# Angle redundancy at a tetrahedral centre and the non-uniqueness of force constants

## 1. Premises and conventions

A molecule XY$_4$ has $3\cdot5-6=9$ internal degrees of freedom, whereas a valence force field for it is written in ten coordinates: four bond lengths and six bond angles. I derive the relation among these ten to second order, and from it the combinations of force constants that vibrational frequencies can determine.

**Geometry.** The central atom X has mass $m_X$, and each of the four identical ligands has mass $m_Y$. Bond $i$ has length $r_i$ and unit direction $\mathbf e_i$, pointing from X to the ligand. The angles, in radians, are defined by $\cos\alpha_{ij}=\mathbf e_i\cdot\mathbf e_j$. The reference geometry is the regular tetrahedron, with $r_i=r$ and $\mathbf e_i=\mathbf n_i/\sqrt3$, where

$$\mathbf n_1=(1,1,1),\quad \mathbf n_2=(1,-1,-1),\quad \mathbf n_3=(-1,1,-1),\quad \mathbf n_4=(-1,-1,1).$$

These vectors satisfy

$$\sum_i\mathbf n_i=0,\qquad \sum_i\mathbf n_i\mathbf n_i^{\mathsf T}=4\cdot\mathbb 1 .\tag{1}$$

All six reference angles equal $\alpha_0$, with $c_0=\cos\alpha_0=-1/3$ and $s_0=\sin\alpha_0=2\sqrt2/3$. The displacements are $\Delta r_i=r_i-r$ and $\delta_{ij}=\delta_{ji}=\alpha_{ij}-\alpha_0$. They are the full changes of length and angle, without linearisation. I write $O(n)$ for terms of order $n$ and higher in the displacements.

**Energy.** The nuclei move on one potential surface that does not depend on their masses (the Born–Oppenheimer premise). A force field represents this surface by a smooth function $U$ of the ten coordinates. The function is defined for all values near the reference, whether or not a geometry with those values exists, and it is unchanged by any permutation of the ligands.

**Equilibrium.** The energy is stationary at the reference geometry with respect to every displacement of the nuclei.

**Motion.** The frequencies are those of small harmonic oscillations of the free, non-rotating molecule.

## 2. Symmetry coordinates

Each angle has four *adjacent* angles, which share a bond with it, and one *opposite* angle, which shares none. The opposite pairs are $(12,34)$, $(13,24)$ and $(14,23)$. From the three sums within these pairs I form

$$S=\frac1{\sqrt6}\sum_{i<j}\delta_{ij},$$

$$E_1=\frac{2(\delta_{12}+\delta_{34})-(\delta_{13}+\delta_{24})-(\delta_{14}+\delta_{23})}{\sqrt{12}},\qquad E_2=\frac{(\delta_{13}+\delta_{24})-(\delta_{14}+\delta_{23})}{2},$$

and from the three differences I form the vector

$$\mathbf T=\frac1{\sqrt2}\left(\delta_{12}-\delta_{34},\ \delta_{13}-\delta_{24},\ \delta_{14}-\delta_{23}\right).$$

A permutation of the ligands leaves $S$ unchanged, mixes $E_1$ with $E_2$, and permutes the components of $\mathbf T$ with changes of sign. The three sets belong to the species $A_1$, $E$ and $T_2$ of the point group $T_d$. Their six coefficient vectors are orthonormal, so with $E^2=E_1^2+E_2^2$ and $T^2=|\mathbf T|^2$ I have

$$\sum_{i<j}\delta_{ij}^2=S^2+E^2+T^2 .\tag{2}$$

For the bonds I take the $A_1$ and $T_2$ combinations

$$R_0=\frac12\sum_i\Delta r_i,\qquad \mathbf R=\frac12\sum_i\mathbf n_i\,\Delta r_i .$$

By (1) this transformation is orthogonal too, and $\sum_i\Delta r_i^2=R_0^2+R^2$ with $R=|\mathbf R|$.

I also need the sum of the three angle changes at bond $i$, $\rho_i=\sum_{j\ne i}\delta_{ij}$. It contains one member of each opposite pair. Writing that member as half the sum of its pair plus or minus half the difference, I find that the signs are the components of $\mathbf n_i$:

$$\rho_i=\frac{\sqrt6}{2}\,S+\frac{\mathbf n_i\cdot\mathbf T}{\sqrt2}.\tag{3}$$

## 3. The redundancy condition

### The Gram determinant

Four vectors in three-dimensional space are linearly dependent. Their Gram matrix $\Gamma_{ij}=\mathbf e_i\cdot\mathbf e_j$, with ones on the diagonal and $\cos\alpha_{ij}$ elsewhere, is therefore singular in every geometry:

$$\det\Gamma=0 .\tag{4}$$

The bond lengths do not enter this condition. At the reference,

$$\Gamma_0=\frac43\left(\mathbb 1-uu^{\mathsf T}\right),\qquad u=\frac12(1,1,1,1)^{\mathsf T},$$

so $\Gamma_0$ has the eigenvalue $0$ on $u$ and the eigenvalue $4/3$ on the three-dimensional space perpendicular to $u$.

Near the reference, (4) is the only restriction on the angles. To see this, I take any six angles close to $\alpha_0$ that satisfy it. By continuity three eigenvalues of $\Gamma$ remain positive, and by (4) the fourth is zero. A positive semidefinite matrix of rank three with unit diagonal is the Gram matrix of four unit vectors in three dimensions, so the chosen angles belong to a real geometry.

To expand (4), I put $\Gamma=\Gamma_0+D$. The diagonal of $D$ is zero, and its other elements are

$$D_{ij}=\cos(\alpha_0+\delta_{ij})-c_0=-s_0\,\delta_{ij}+\frac16\,\delta_{ij}^2+O(3).\tag{5}$$

In an orthonormal basis whose first vector is $u$, the matrix takes the block form

$$\Gamma=\begin{pmatrix}a&\mathbf b^{\mathsf T}\\ \mathbf b&\frac43\mathbb 1+C\end{pmatrix}.$$

Here $a=u^{\mathsf T}Du$, the vector $\mathbf b$ is the part of $Du$ perpendicular to $u$, and $C$ is the projection of $D$ on the perpendicular space. All three are $O(1)$ in my notation, that is, they vanish at the reference. The lower block is thus invertible for small displacements, and the Schur formula for a block determinant gives

$$\det\Gamma=\det\left(\tfrac43\mathbb 1+C\right)\left[a-\mathbf b^{\mathsf T}\left(\tfrac43\mathbb 1+C\right)^{-1}\mathbf b\right].\tag{6}$$

The first factor is not zero, so the bracket must vanish. Dropping $C$ inside the bracket changes it at third order, and the condition becomes

$$a-\frac34|\mathbf b|^2=O(3).\tag{7}$$

### First order

Each pair $i<j$ occurs twice in $u^{\mathsf T}Du$, each time with weight $1/4$. With (5) and (2),

$$a=\frac12\sum_{i<j}D_{ij}=-\frac{2}{\sqrt3}\,S+\frac1{12}\left(S^2+E^2+T^2\right)+O(3),\tag{8}$$

where I used $s_0\sqrt6/2=2/\sqrt3$. Since $|\mathbf b|^2$ starts at second order, the linear part of (7) reads

$$\sum_{i<j}\delta_{ij}=\sqrt6\,S=0\quad\text{to first order}.\tag{9}$$

The totally symmetric angle coordinate $S$ is therefore the redundant one.

### Second order

For $|\mathbf b|^2$ I need $Du$ to first order. By (5) its components are

$$(Du)_i=\frac12\sum_{j\neq i}D_{ij}=-\frac{s_0}{2}\,\rho_i+O(2).$$

Removing the part along $u$ means subtracting the mean of the four components. By (1) and (3) this removes the term in $S$ and leaves $-s_0\,\mathbf n_i\cdot\mathbf T/(2\sqrt2)$. Squaring and summing with the second relation of (1), I obtain

$$|\mathbf b|^2=\frac{s_0^2}{8}\cdot4T^2+O(3)=\frac49\,T^2+O(3).\tag{10}$$

Inserting (8) and (10) in (7) gives

$$-\frac{2}{\sqrt3}\,S+\frac{S^2}{12}+\frac{E^2}{12}-\frac{T^2}{4}=O(3).$$

The derivative of the left side with respect to $S$ is not zero at the reference. By the implicit function theorem, (4) then defines $S$ as a smooth function of $E_1$, $E_2$ and $\mathbf T$. By (9) this function has no linear part, so $S^2$ is of fourth order and drops out. The second-order redundancy is

$$S=\frac{E^2-3T^2}{8\sqrt3}+O(3),\qquad \sum_{i<j}\delta_{ij}=\frac{E^2-3T^2}{4\sqrt2}+O(3).\tag{11}$$

A small distortion of species $E$ raises the sum of the six angles, and a small bend of species $T_2$ lowers it. Because (4) is the only restriction, the nine quantities $R_0$, $\mathbf R$, $E_1$, $E_2$ and $\mathbf T$ are independent coordinates of the molecule.

## 4. The force field in ten coordinates

Permutation symmetry makes the Taylor coefficients of equivalent terms equal. The general expansion of $U$ is thus

$$\begin{aligned}U-U_0={}&g_r\sum_i\Delta r_i+g\sum_{i<j}\delta_{ij}+\frac12f_r\sum_i\Delta r_i^2+f_{rr}\sum_{i<j}\Delta r_i\Delta r_j\\&+\frac12f_\alpha\sum_{i<j}\delta_{ij}^2+f_{\alpha\alpha}\sum_{\rm adj}\delta\,\delta'+f_{\alpha\alpha'}\sum_{\rm opp}\delta\,\delta'\\&+f_{r\alpha}\sum_i\Delta r_i\,\rho_i+f_{r\alpha'}\sum_i\Delta r_i\left(\sqrt6\,S-\rho_i\right)+O(3).\end{aligned}\tag{12}$$

The sums marked "adj" and "opp" run over the twelve adjacent and the three opposite pairs of angles, each pair counted once. The constant $f_{r\alpha}$ couples a bond to the three angles that contain it, and $f_{r\alpha'}$ couples it to the other three. I do not scale the angles by $r$, so $g$ and the three angle constants are energies. I keep both linear terms, because the equilibrium premise concerns displacements of the nuclei and the ten coordinates cannot be varied independently.

Next I convert each sum. The product of two opposite angle changes is a quarter of their squared sum minus a quarter of their squared difference. The three squared sums add up to $2(S^2+E^2)$ and the three squared differences to $2T^2$, so

$$\sum_{\rm opp}\delta\,\delta'=\frac12\left(S^2+E^2-T^2\right).$$

The square of the sum of all six is $6S^2$, and it consists of (2) plus twice the adjacent and twice the opposite products. Solving for the adjacent products gives

$$\sum_{\rm adj}\delta\,\delta'=2S^2-E^2 .$$

In the same way $\left(\sum_i\Delta r_i\right)^2=4R_0^2$ leads to $\sum_{i<j}\Delta r_i\Delta r_j=(3R_0^2-R^2)/2$. For the mixed terms, (3) gives

$$\sum_i\Delta r_i\,\rho_i=\sqrt6\,R_0S+\sqrt2\,\mathbf R\cdot\mathbf T,\qquad \sum_i\Delta r_i\left(\sqrt6\,S-\rho_i\right)=\sqrt6\,R_0S-\sqrt2\,\mathbf R\cdot\mathbf T .$$

Collecting these results, I have

$$\begin{aligned}U-U_0={}&2g_rR_0+\sqrt6\,gS+\frac12K_0R_0^2+\frac12K_RR^2+K_{RT}\,\mathbf R\cdot\mathbf T\\&+\frac12F_{A_1}S^2+\frac12F_EE^2+\frac12F_{T_2}T^2+F_{RS}R_0S+O(3),\end{aligned}\tag{13}$$

with the angle combinations

$$F_{A_1}=f_\alpha+4f_{\alpha\alpha}+f_{\alpha\alpha'},\qquad F_E=f_\alpha-2f_{\alpha\alpha}+f_{\alpha\alpha'},\qquad F_{T_2}=f_\alpha-f_{\alpha\alpha'},\tag{14}$$

and the stretch and stretch–bend combinations

$$K_0=f_r+3f_{rr},\quad K_R=f_r-f_{rr},\quad K_{RT}=\sqrt2\,(f_{r\alpha}-f_{r\alpha'}),\quad F_{RS}=\sqrt6\,(f_{r\alpha}+f_{r\alpha'}).\tag{15}$$

So far this is an orthogonal change of variables, and I have made no use of the redundancy.

## 5. Restriction to real geometries

The potential $V$ in which the nuclei move is $U-U_0$ with $S$ replaced by (11). The substitution has three effects.

First, $\frac12F_{A_1}S^2$ becomes a term of fourth order and $F_{RS}R_0S$ a term of third order. Both leave the harmonic potential.

Second, $\sqrt6\,gS$ becomes a term of second order. The only term still linear in the nine independent coordinates is $2g_rR_0$. Equilibrium therefore requires $g_r=0$ and places no condition on $g$. The tetrahedron is stationary even if the energy of each angle, taken by itself, has a slope there.

Third, that slope contributes to the curvature:

$$\sqrt6\,gS=\frac12\cdot\frac{g}{2\sqrt2}\,E^2-\frac12\cdot\frac{3g}{2\sqrt2}\,T^2+O(3).$$

The potential in independent coordinates is then

$$V=\frac12K_0R_0^2+\frac12K_EE^2+\frac12K_RR^2+K_{RT}\,\mathbf R\cdot\mathbf T+\frac12K_TT^2+O(3),\tag{16}$$

with the effective bending constants

$$\boxed{\begin{aligned}K_E&=f_\alpha-2f_{\alpha\alpha}+f_{\alpha\alpha'}+\frac{g}{2\sqrt2},\\K_T&=f_\alpha-f_{\alpha\alpha'}-\frac{3g}{2\sqrt2}.\end{aligned}}\tag{17}$$

For $g=0$ they reduce to $F_E$ and $F_{T_2}$. The quadratic form (16) is positive definite if and only if $K_0>0$, $K_E>0$, $K_R>0$ and $K_RK_T>K_{RT}^2$. The sign of $F_{A_1}$ does not enter these conditions, so a stable molecule can have an indefinite matrix of second derivatives in the ten coordinates.

### A check of the two coefficients of $g$

I test (17) on an energy whose curvature can be found without the second-order redundancy. With a constant $\epsilon$ and $\mathbf w=\sum_i\mathbf e_i$, let

$$U=\epsilon\sum_{i<j}\cos\alpha_{ij}=\frac\epsilon2\left(|\mathbf w|^2-4\right).$$

By (5) the first form has $g=-\epsilon s_0$, $f_\alpha=\epsilon/3$ and no cross terms. Equation (17) predicts $K_E=\epsilon/3-\epsilon/3=0$ and $K_T=\epsilon/3+\epsilon=4\epsilon/3$.

In the second form $\mathbf w$ vanishes at the reference, so I need it to first order. Its projections are

$$\mathbf w\cdot\mathbf e_i=1+\sum_{j\ne i}\cos\alpha_{ij}=-s_0\rho_i+O(2).$$

With (3) and (9) they give $\mathbf w=-2\mathbf T/\sqrt3+O(2)$. The energy change is then $\frac12(4\epsilon/3)T^2+O(3)$, with no term in $E^2$, which confirms both predictions.

## 6. The frequencies

Since (16) has no linear term and its coordinates are independent, Wilson's GF theorem applies. The squared angular frequencies are the eigenvalues of $GK$, where $K$ is the matrix of (16) and

$$G_{pq}=\sum_n\mu_n\,\nabla_np\cdot\nabla_nq .$$

Here $p$ and $q$ are internal coordinates, $\mu_n=1/m_n$, and the gradients with respect to the position of atom $n$ are taken at the reference.

A bond length has the gradient $\mathbf e_i$ on its ligand and $-\mathbf e_i$ on X. Moving ligand $i$ by $d\mathbf x$ changes $\mathbf e_i$ by $[d\mathbf x-\mathbf e_i(\mathbf e_i\cdot d\mathbf x)]/r$. Differentiating $\cos\alpha_{ij}=\mathbf e_i\cdot\mathbf e_j$, and using translational invariance for the central atom, I get

$$\nabla_i\alpha_{ij}=\frac{c_0\mathbf e_i-\mathbf e_j}{rs_0},\qquad \nabla_X\alpha_{ij}=-\nabla_i\alpha_{ij}-\nabla_j\alpha_{ij}=\frac{\sqrt2}{r}\,(\mathbf e_i+\mathbf e_j).$$

The gradient $\nabla_i\alpha_{ij}$ has length $1/r$ and is perpendicular to $\mathbf e_i$. For two angles at the same bond, the scalar product of these gradients is $(c_0-c_0^2)/(rs_0)^2=-1/(2r^2)$. The product $(\mathbf e_i+\mathbf e_j)\cdot(\mathbf e_k+\mathbf e_l)$ is $4/3$ for the same angle, $0$ for adjacent angles and $-4/3$ for opposite angles. Labelling the elements of $G$ like the force constants, I find

$$G_r=\mu_X+\mu_Y,\qquad G_{rr}=-\frac{\mu_X}{3},\qquad G_{r\alpha}=-G_{r\alpha'}=-\frac{2\sqrt2\,\mu_X}{3r},$$

$$G_\alpha=\frac{2\mu_Y+\frac83\mu_X}{r^2},\qquad G_{\alpha\alpha}=-\frac{\mu_Y}{2r^2},\qquad G_{\alpha\alpha'}=-\frac{8\mu_X}{3r^2}.$$

This matrix has the same permutation pattern as the force constants, so the combinations (14) and (15) reduce it as well. The two that involve $S$ vanish:

$$G_\alpha+4G_{\alpha\alpha}+G_{\alpha\alpha'}=0,\qquad G_{r\alpha}+G_{r\alpha'}=0 .$$

The first is a sum of squared gradients of $S$ with positive weights, so it says that $S$ has zero gradient on every atom, in agreement with (9). The $A_1$ stretch and the doubly degenerate $E$ bend have

$$\omega_1^2=\mu_YK_0,\qquad \omega_2^2=\frac{3\mu_Y}{r^2}\,K_E .\tag{18}$$

Each of the three components of $(\mathbf R,\mathbf T)$ has the same pair of matrices,

$$G=\begin{pmatrix}\mu_Y+\frac43\mu_X&-\dfrac{8\mu_X}{3r}\\-\dfrac{8\mu_X}{3r}&\dfrac{2\mu_Y+\frac{16}3\mu_X}{r^2}\end{pmatrix},\qquad K=\begin{pmatrix}K_R&K_{RT}\\K_{RT}&K_T\end{pmatrix}.$$

The trace and determinant of their product determine the two $T_2$ frequencies, which I order as $\omega_3\ge\omega_4$:

$$\begin{aligned}\omega_3^2+\omega_4^2&=\mu_Y\left(K_R+\frac{2K_T}{r^2}\right)+\frac43\mu_X\left(K_R-\frac{4K_{RT}}{r}+\frac{4K_T}{r^2}\right),\\\omega_3^2\,\omega_4^2&=\frac{2\mu_Y(\mu_Y+4\mu_X)}{r^2}\left(K_RK_T-K_{RT}^2\right).\end{aligned}\tag{19}$$

With $r$ and the masses known, (18) yields $K_0$ and $K_E$, while (19) gives two equations for three constants. A second isotope of X separates the two brackets in the trace. These two linear conditions confine $(K_R,K_{RT},K_T)$ to a line with direction $(-2,\,r/2,\,r^2)$. Along that line $K_RK_T-K_{RT}^2$ is a quadratic with leading coefficient $-9r^2/4\neq0$, so at most two solutions remain. The frequencies of two tetrahedral isotopologues that differ in $m_X$ thus fix the five constants of (16), up to at most a twofold choice in the $T_2$ block. At the harmonic level no spectrum can fix anything in (12) beyond these five constants, because a change of masses alters $G$ and leaves (16) as it is.

## 7. The family of equivalent force fields

After $g_r=0$, expansion (12) has eight constants: $g$, $f_r$, $f_{rr}$, $f_\alpha$, $f_{\alpha\alpha}$, $f_{\alpha\alpha'}$, $f_{r\alpha}$ and $f_{r\alpha'}$. The map from these to the five constants of (16) is linear. It reaches every set of five values, as I see by solving (15) and (17) with $g=f_{\alpha\alpha'}=f_{r\alpha'}=0$. Its null space therefore has dimension three. To describe it I invert (14):

$$f_\alpha=\frac{F_{A_1}+2F_E+3F_{T_2}}6,\qquad f_{\alpha\alpha}=\frac{F_{A_1}-F_E}6,\qquad f_{\alpha\alpha'}=\frac{F_{A_1}+2F_E-3F_{T_2}}6 .\tag{20}$$

The following three changes are independent and leave (16) unchanged, so they span the null space.

1. Add the same amount $t$ to $f_\alpha$, $f_{\alpha\alpha}$ and $f_{\alpha\alpha'}$. This raises $F_{A_1}$ by $6t$ and leaves $F_E$ and $F_{T_2}$ fixed.
2. Add the same amount to $f_{r\alpha}$ and $f_{r\alpha'}$. This changes $F_{RS}$ and leaves $K_{RT}$ fixed.
3. Raise $g$ by $2\sqrt2\,\eta$, lower $F_E$ by $\eta$ and raise $F_{T_2}$ by $3\eta$. At fixed $F_{A_1}$, (20) shows that $f_\alpha$, $f_{\alpha\alpha}$ and $f_{\alpha\alpha'}$ change by $7\eta/6$, $\eta/6$ and $-11\eta/6$.

By the first change, none of the three angle constants has a value that a spectrum could determine. Their differences are free of $t$, but by (17) they still depend on $g$:

$$f_\alpha-f_{\alpha\alpha'}=K_T+\frac{3g}{2\sqrt2},\qquad f_{\alpha\alpha}-f_{\alpha\alpha'}=\frac{K_T-K_E}{2}+\frac{g}{\sqrt2}.$$

A set of angle constants becomes definite once two conventions are added, for example $g=0$ and $f_{\alpha\alpha'}=0$. To compare two force fields written in different conventions, I must first reduce both to $K_E$ and $K_T$.

### The freedom persists beyond the harmonic terms

To extend the three changes to all orders, I use the Gram determinant itself as a function of six unconstrained angles. Since $D$ has zero trace, $\operatorname{tr}C=-a$, and the first factor of (6) is $(4/3)^3[1-3a/4+O(2)]$. Multiplying out with (8) and (10) gives

$$\Phi\equiv-\frac{\sqrt3}{2}\left(\frac34\right)^3\det\Gamma=S-\frac{E^2-3T^2}{8\sqrt3}+\frac{11\sqrt3}{24}\,S^2+O(3).$$

A permutation of the ligands permutes the rows and columns of $\Gamma$ together, so $\Phi$ is invariant. For any constants $\lambda_0$, $\lambda_1$ and $\lambda_2$, the function

$$U'=U+(\lambda_0+\lambda_1S+\lambda_2R_0)\,\Phi$$

therefore satisfies my premises, and by (4) it equals $U$ at every real geometry. In its expansion, $\lambda_1$ produces the first change and $\lambda_2$ the second. The choice $\lambda_0=4\sqrt3\,\eta$ produces the third, with $\lambda_1$ set to cancel the added term in $S^2$. If the cubic and higher coefficients of the force field are free, then neither anharmonic spectra nor computed energies and forces at real geometries can distinguish $U'$ from $U$.

### A natural angle in place of cross terms

Consider a bending energy without cross terms, with a stiffness $k>0$ and a natural angle $\alpha_n$ that may differ from $\alpha_0$:

$$U_{\rm bend}=\frac k2\sum_{i<j}(\alpha_{ij}-\alpha_n)^2 .$$

Expanding about $\alpha_0$ gives $f_\alpha=k$ and $g=k(\alpha_0-\alpha_n)$. The tetrahedron is stationary for every $\alpha_n$, and (17) gives

$$K_E=k\left[1+\frac{\alpha_0-\alpha_n}{2\sqrt2}\right],\qquad K_T=k\left[1-\frac{3(\alpha_0-\alpha_n)}{2\sqrt2}\right].$$

The natural angle thus acts on the frequencies without moving the stationary point. A value above $\alpha_0$ softens the $E$ bend and stiffens the $T_2$ bend. A value below $\alpha_0-2\sqrt2/3$ makes $K_T$ negative and the tetrahedron unstable. Conversely, any positive pair $K_E$, $K_T$ is reproduced by

$$k=\frac{3K_E+K_T}{4},\qquad g=\frac{K_E-K_T}{\sqrt2},\qquad \alpha_n=\alpha_0-\frac gk .\tag{21}$$

At the harmonic level, angle–angle cross terms and a shifted natural angle are interchangeable descriptions.

## 8. Numerical illustration: a model of CF$_4$

I take the masses $m_X=$ 12 amu for carbon and $m_Y=$ 18.998 amu for fluorine. All other parameters are assumed, so the results are those of the model. The assumed bond length is $r=$ 1.3 Å. The assumed stretching constants are $f_r=$ 45 eV/Å$^2$ and $f_{rr}=$ 5 eV/Å$^2$, and the assumed couplings are $f_{r\alpha}=$ 5 eV/Å and $f_{r\alpha'}=0$. By (15), $K_0=$ 60 eV/Å$^2$, $K_R=$ 40 eV/Å$^2$ and $K_{RT}=$ 7.07 eV/Å. I combine these with four bending fields.

- **Field I** has the assumed values $f_\alpha=$ 10 eV and $f_{\alpha\alpha}=$ 1 eV, with $f_{\alpha\alpha'}=0$ and $g=0$.
- **Field II** follows from field I by the first change of Section 7 with $t=-f_\alpha$, which removes the diagonal bending constant.
- **Field III** follows from field I by (21). It has no cross terms, and its natural angle is 119.0°, against the tetrahedral angle of 109.5°.
- **Field IV** is field III with the linear term deleted and all second derivatives kept.

The table follows from (14) and (17)–(19). The wavenumbers are $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light.

| Quantity | I | II | III | IV |
|---|---|---|---|---|
| $g$ (eV) | 0 | 0 | −1.41 | 0 |
| $f_\alpha$ (eV) | 10.0 | 0 | 8.50 | 8.50 |
| $f_{\alpha\alpha}$ (eV) | 1.00 | −9 | 0 | 0 |
| $f_{\alpha\alpha'}$ (eV) | 0 | −10 | 0 | 0 |
| $F_{A_1}$ (eV) | 14 | −46 | 8.50 | 8.50 |
| $F_E$ (eV) | 8 | 8 | 8.50 | 8.50 |
| $F_{T_2}$ (eV) | 10 | 10 | 8.50 | 8.50 |
| $K_E$ (eV) | 8 | 8 | 8 | 8.50 |
| $K_T$ (eV) | 10 | 10 | 10 | 8.50 |
| $\tilde\nu_1$, $A_1$ (cm$^{-1}$) | 926.7 | 926.7 | 926.7 | 926.7 |
| $\tilde\nu_2$, $E$ (cm$^{-1}$) | 450.9 | 450.9 | 450.9 | 464.7 |
| $\tilde\nu_3$, $T_2$ (cm$^{-1}$) | 1275 | 1275 | 1275 | 1241 |
| $\tilde\nu_4$, $T_2$ (cm$^{-1}$) | 618.7 | 618.7 | 618.7 | 578.4 |

I check fields I to III by a route that uses neither (11) nor $G$, inserting the lengths and angles of displaced nuclei directly in (12). For the $E$ mode I open $\alpha_{12}$ and $\alpha_{34}$ by $2y$ at fixed bond length. The other four angles then obey $\cos\alpha=-\cos^2(\alpha_0/2+y)$, and the kinetic energy is $2m_Yr^2\dot y^2$.

For the $T_2$ modes I measure positions from X along the bisector of $\alpha_{12}$. Ligands 1 and 2 lie at the axial coordinate $r(1/\sqrt3+\xi)$ and the distance $r(\sqrt{2/3}+\zeta)$ from the axis. Ligands 3 and 4 lie at $r(-1/\sqrt3+\xi)$ and $r(\sqrt{2/3}-\zeta)$, and each pair stays in its own mirror plane. With the centre of mass at rest, the kinetic energy is

$$\frac{r^2}{2}\left(\frac{4m_Xm_Y}{m_X+4m_Y}\,\dot\xi^2+4m_Y\dot\zeta^2\right).$$

The second derivatives of the energy in $y$, $\xi$ and $\zeta$, combined with these kinetic energies, reproduce $\tilde\nu_2$, $\tilde\nu_3$ and $\tilde\nu_4$ for all three fields.

Fields I, II and III thus have the same harmonic spectrum, although field II has no diagonal bending constant and a negative $F_{A_1}$, and field III has no angle–angle coupling. Fields III and IV have the same second derivatives in the ten coordinates and yet different spectra: deleting the linear term raises $\tilde\nu_2$ by 3.1 per cent, lowers $\tilde\nu_3$ by 2.6 per cent and lowers $\tilde\nu_4$ by 6.5 per cent.

Both $T_2$ wavenumbers rise with the natural angle, while $\tilde\nu_2$ falls and $\tilde\nu_1$ stays constant, as the figure shows for $k=$ 8.50 eV and the stretching and stretch–bend constants above. Only the slope $g=k(\alpha_0-\alpha_n)$ varies along the curves, which pass through field IV at $\alpha_n=\alpha_0$ and field III at 119.0°. At the left edge, $\alpha_n=$ 63.4°, $\tilde\nu_4$ reaches zero because $K_RK_T=K_{RT}^2$, so the stretch–bend coupling makes the tetrahedron unstable before $K_T$ itself vanishes.

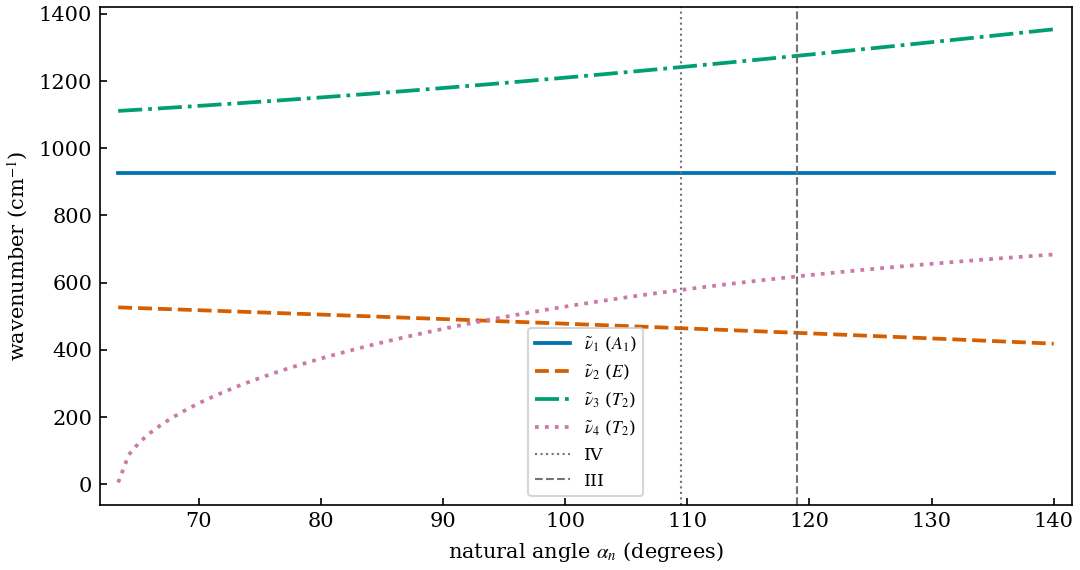

